## Terminal-site composition equation for mixed-oxide CVD

When two precursors feed one growing oxide, the metal ratio of the film is the ratio of two incorporation rates. If each rate depends on which metal the incoming molecule meets at the surface, the state of the surface has to be found before the composition can be.

### Premises and notation

Label the metals 1 and 2. Let $p_1$ and $p_2$ be the partial pressures of their precursors in the gas next to the surface, and let $p=p_1+p_2$. The gas fractions are $f_i=p_i/p$. The film fractions $F_i$ are the shares of the two metals among the metal atoms incorporated. Carrier gas, oxidant and the oxygen of the film are not counted, so $f_1+f_2=F_1+F_2=1$.

The model rests on four premises.

1. The surface carries a fixed number $N$ of growth sites per unit area. A site is of type $i$ when the metal most recently incorporated there, its terminal metal, is $i$. The fractions of the two types are $\theta_1$ and $\theta_2=1-\theta_1$.
2. Each precursor molecule carries one metal atom. Metal $j$ is incorporated at a site of type $i$ at the rate $k_{ij}p_j$ per site; the first index names the site and the second the arriving metal. The four coefficients $k_{ij}$ are positive and do not depend on buried atoms, neighbouring sites or the precursor pressures.
3. Incorporation is irreversible and turns the site into one of type $j$ in a single step, which includes ligand removal and the formation of oxygen bridges. Incorporated atoms stay in place, and the precursors do not react in the gas.
4. The temperature and the two partial pressures are constant in time, with $p_1,p_2>0$.

The self-to-cross rate ratios are defined as

$$r_1=\frac{k_{11}}{k_{12}},\qquad r_2=\frac{k_{22}}{k_{21}}. \tag{1}$$

Thus $r_i<1$ means that, at equal partial pressures, a site of type $i$ takes up the other metal faster than its own.

### Populations of the terminal sites

A self step, metal $i$ on a site of type $i$, leaves the type of the site unchanged. The populations therefore change through the two cross steps: metal 1 arriving on type 2 creates a site of type 1, and metal 2 arriving on type 1 removes one. Hence

$$\frac{d\theta_1}{dt}=k_{21}p_1\theta_2-k_{12}p_2\theta_1 . \tag{2}$$

With $\theta_2=1-\theta_1$ this is a linear equation with constant coefficients, $d\theta_1/dt=k_{21}p_1-\theta_1/\tau$. Its solution is

$$\theta_1(t)=\bar\theta_1+\left[\theta_1(0)-\bar\theta_1\right]e^{-t/\tau},\qquad \tau=\frac{1}{k_{21}p_1+k_{12}p_2}, \tag{3}$$

where the steady populations are

$$\bar\theta_1=k_{21}p_1\tau,\qquad \bar\theta_2=k_{12}p_2\tau . \tag{4}$$

Every initial surface thus relaxes to the same steady state, in which the two cross steps occur equally often: $k_{21}p_1\bar\theta_2=k_{12}p_2\bar\theta_1$.

### The composition equation

Each metal enters the film at both kinds of site. By premise 2 the incorporation rates per unit area are

$$j_1=Np_1\left(k_{11}\theta_1+k_{21}\theta_2\right),\qquad j_2=Np_2\left(k_{12}\theta_1+k_{22}\theta_2\right). \tag{5}$$

Denote their steady values by $J_1$ and $J_2$. Inserting Eq. (4), and writing $k_{11}=r_1k_{12}$ and $k_{22}=r_2k_{21}$, gives

$$J_1=Nk_{12}k_{21}\tau\,p_1\left(r_1p_1+p_2\right),\qquad J_2=Nk_{12}k_{21}\tau\,p_2\left(r_2p_2+p_1\right). \tag{6}$$

The amount of metal 1 deposited up to time $t$ follows from Eqs. (3) and (5):

$$\int_0^t j_1\,dt'=J_1t+Np_1\left(k_{11}-k_{21}\right)\left[\theta_1(0)-\bar\theta_1\right]\tau\left(1-e^{-t/\tau}\right).$$

The second term is bounded while the first grows in proportion to $t$, and the amount of metal 2 has the same form. The metal ratio of the film therefore tends to $J_1/J_2$ whatever the initial surface, and from here on $F_i$ refers to this steady growth.

In the ratio $J_1/J_2$ the common factor $Nk_{12}k_{21}\tau$ cancels. On putting $p_i=f_ip$, a factor $p^2$ cancels as well, leaving the **terminal-site composition equation**

$$\boxed{\frac{F_1}{F_2}=\frac{f_1}{f_2}\,\frac{r_1f_1+f_2}{r_2f_2+f_1}} \tag{7}$$

Under premises 1–4 the composition is independent of the site density and of the total precursor pressure, and the four rate coefficients enter it through the two ratios $r_1$ and $r_2$. Using $F_1+F_2=1$,

$$F_1=\frac{r_1f_1^2+f_1f_2}{Q},\qquad Q=r_1f_1^2+2f_1f_2+r_2f_2^2>0 . \tag{8}$$

The sum of the two rates in Eq. (6) is the total rate of metal incorporation,

$$J=J_1+J_2=\frac{Nk_{12}k_{21}\,p\,Q}{k_{21}f_1+k_{12}f_2}. \tag{9}$$

Differentiating Eq. (8) with $f_2=1-f_1$ gives

$$\frac{dF_1}{df_1}=\frac{r_1f_1^2+2r_1r_2f_1f_2+r_2f_2^2}{Q^2}>0 . \tag{10}$$

As $f_1$ runs from 0 to 1, $F_1$ rises monotonically from 0 to 1, so each film composition corresponds to one gas composition. To find it, put $x=f_1/f_2$ and $y=F_1/F_2$. Equation (7) becomes $r_1x^2+(1-y)x-r_2y=0$, whose roots have the negative product $-r_2y/r_1$. The positive root is

$$x=\frac{y-1+\sqrt{(y-1)^2+4r_1r_2y}}{2r_1},\qquad f_1=\frac{x}{1+x}. \tag{11}$$

### Where film and gas compositions coincide

Subtracting $f_1$ from Eq. (8) and using $1-f_1=f_2$,

$$F_1-f_1=\frac{f_1f_2\,G}{Q},\qquad G=(1-r_2)f_2-(1-r_1)f_1 . \tag{12}$$

For a mixture $f_1f_2/Q$ is positive, so $F_1-f_1$ has the sign of $G$. The function $G$ is linear in $f_1$, with the end values $1-r_2$ at $f_1=0$ and $-(1-r_1)$ at $f_1=1$. It has an isolated zero between them if and only if these values have opposite signs, that is, if $(1-r_1)(1-r_2)>0$. The ratios must be **both below one or both above one**. Setting $G=0$ then gives the crossover composition

$$\boxed{f_1^*=\frac{1-r_2}{2-r_1-r_2}} \tag{13}$$

with $f_2^*=(1-r_1)/(2-r_1-r_2)$. The end values of $G$ also settle the sign of $F_1-f_1$ in every case:

- If both ratios are below one, the film is richer in metal 1 than the gas for $f_1<f_1^*$ and poorer for $f_1>f_1^*$.
- If both are above one, these inequalities between film and gas are reversed.
- If $r_1\ge1\ge r_2$, and the two are not both equal to one, the film is richer in metal 1 for every mixture. With the indices exchanged, the same holds for metal 2.
- If $r_1=r_2=1$, then $G$ vanishes identically and $F_1=f_1$ for every mixture.

If incorporation does not depend on the terminal metal, then $k_{11}=k_{21}$ and $k_{12}=k_{22}$, so that $r_1r_2=1$. Equation (7) reduces to $F_1/F_2=r_1f_1/f_2$, which has no isolated crossover. Within the model, an isolated crossover therefore implies that the two kinds of site differ in selectivity.

For the slope at the crossover, write $\sigma=2-r_1-r_2$, so that $G=\sigma(f_1^*-f_1)$. In $Q=f_1(r_1f_1+f_2)+f_2(r_2f_2+f_1)$ both brackets equal $(1-r_1r_2)/\sigma$ at $f_1^*$, and this is consequently the value $Q^*$ of $Q$ there. When Eq. (12) is differentiated at $f_1^*$, the terms that retain $G$ as a factor vanish, and

$$S\equiv\left.\frac{dF_1}{df_1}\right|_{f_1^*}=1-\frac{\sigma f_1^*f_2^*}{Q^*}=1-\frac{(1-r_1)(1-r_2)}{1-r_1r_2}. \tag{14}$$

Hence $S<1$ when both ratios are below one, and $S>1$ when both are above one.

### Depletion along a reactor

Suppose that a crossover exists, and add the premise of steady, isothermal plug flow of an ideal gas. The partial pressures are uniform over each cross-section up to the growing surface, there is no axial diffusion, and the precursors are consumed by incorporation alone.

Let $n$ be the total molar flow of the two precursors, so that $f_1n$ is the flow of precursor 1. Over a short length of reactor, metal 1 makes up the fraction $F_1$ of the metal removed from the gas. Thus $d(f_1n)=F_1\,dn$, or

$$\frac{df_1}{d\ln n}=F_1-f_1 . \tag{15}$$

The constant $f_1=f_1^*$ solves this equation. A feed at the crossover therefore deposits the same composition along the whole reactor, although the rate (9) falls with $p$.

For another feed, separate the variables and expand in partial fractions:

$$\frac{d\ln n}{df_1}=\frac{Q}{\sigma f_1f_2\,(f_1^*-f_1)}=\frac{a}{f_1}-\frac{b}{f_2}-\frac{\gamma}{f_1-f_1^*}.$$

Multiplying by each linear factor in turn and evaluating at its zero gives $a=r_2/(1-r_2)$, $b=r_1/(1-r_1)$ and $\gamma=1/(1-S)$. Mark inlet values by the index 0 and define the conversion as $X=1-n/n_0$. Integration yields

$$1-X=\left(\frac{f_1}{f_{1,0}}\right)^{a}\left(\frac{f_2}{f_{2,0}}\right)^{b}\left(\frac{f_{1,0}-f_1^*}{f_1-f_1^*}\right)^{\gamma}. \tag{16}$$

To first order in the offset $\delta=f_1-f_1^*$, Eq. (15) reads $d\delta/d\ln n=(S-1)\delta$, so

$$\delta=\delta_0\,(1-X)^{S-1}. \tag{17}$$

A small offset grows downstream when both ratios are below one and decays when both are above one.

### Illustration: tantalum–titanium oxide from mixed ethoxides

Let metal 1 be tantalum and metal 2 titanium, each supplied as an ethoxide that is modelled as carrying one metal atom per molecule. Take the assumed coefficients $k_{11}$ = 0.2, $k_{12}$ = 0.8, $k_{21}$ = 0.5 and $k_{22}$ = 0.25, all in Pa⁻¹ s⁻¹, and an assumed site density of 5 × 10¹⁴ cm⁻². The results below belong to this model and are not measured properties of the ethoxides or the oxide.

Equation (1) gives $r_1$ = 0.25 and $r_2$ = 0.50. Both are below one, so there is a crossover, at $f_1^*$ = 0.400 with slope $S$ = 0.571. At a total precursor pressure of 2 Pa, Eqs. (3), (4), (8) and (9) give the following values.

| Ta fraction in gas, $f_1$ | Ta-terminated sites, $\bar\theta_1$ | Ta fraction in film, $F_1$ | $\tau$ (s) | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 0.100 | 0.065 | 0.157 | 0.649 | 3.05 × 10¹⁴ |
| 0.400 | 0.294 | 0.400 | 0.735 | 4.12 × 10¹⁴ |
| 0.600 | 0.484 | 0.508 | 0.806 | 4.19 × 10¹⁴ |
| 0.900 | 0.849 | 0.755 | 0.943 | 2.92 × 10¹⁴ |

The film is richer in tantalum than the gas in the first row, matches it in the second and is poorer in the last two. By Eq. (11), a film with $F_1$ = 0.9 requires a gas with $f_1$ = 0.970.

The gas fraction $f_1$ runs from 0 to 1 in the plot, which shows the film fraction $F_1$ of Eq. (8) for three fixed pairs of ratios. With the assumed $r_1$ = 0.25 and $r_2$ = 0.50, the curve passes from above the diagonal $F_1=f_1$ to below it at $f_1^*$ = 0.400. For comparison, the pair $r_1=4$, $r_2=3$ has the same crossover but passes through it in the opposite sense, with $S>1$, while $r_1=2$, $r_2=1/2$ gives a film richer in tantalum than the gas for every mixture.

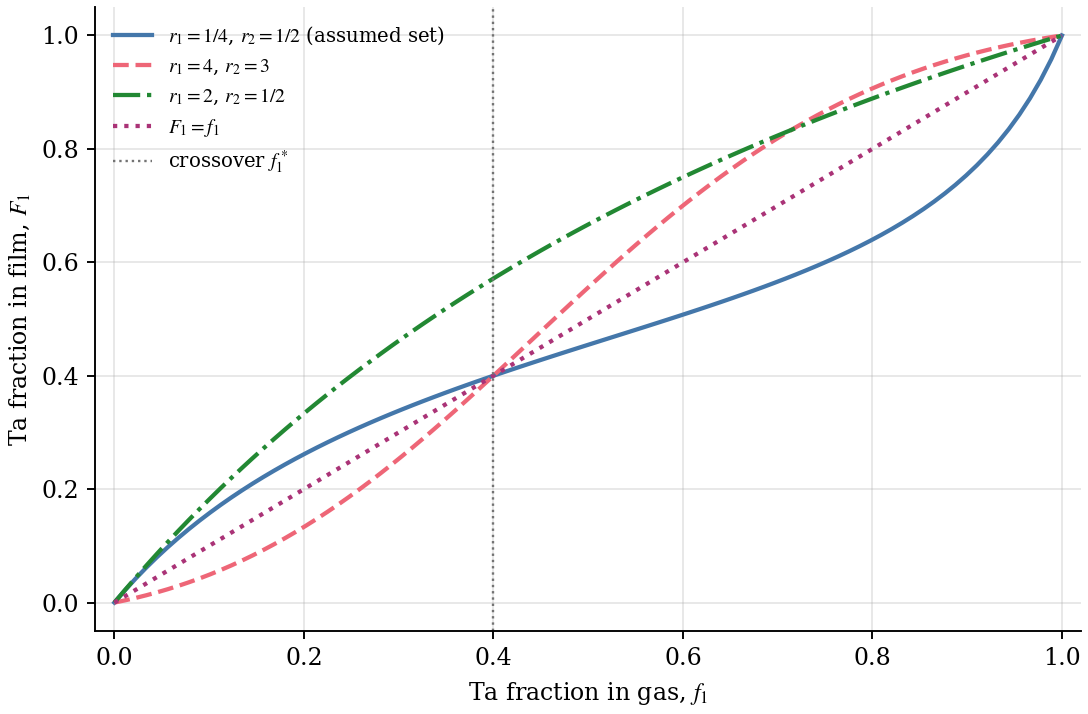

Now let the reactor convert the fraction $X$ = 0.5 of the precursors. For a feed with $f_{1,0}$ = 0.6, Eq. (16) gives an outlet gas fraction of 0.675, and the tantalum fraction of the film rises from 0.508 at the inlet to 0.550 at the outlet. A feed at the crossover gives $F_1$ = 0.400 throughout. By Eq. (17), a small error in that feed is multiplied by 1.35 in the outlet gas, so the error in the film fraction is 0.571 times the feed error at the inlet and 0.769 times the feed error at the outlet.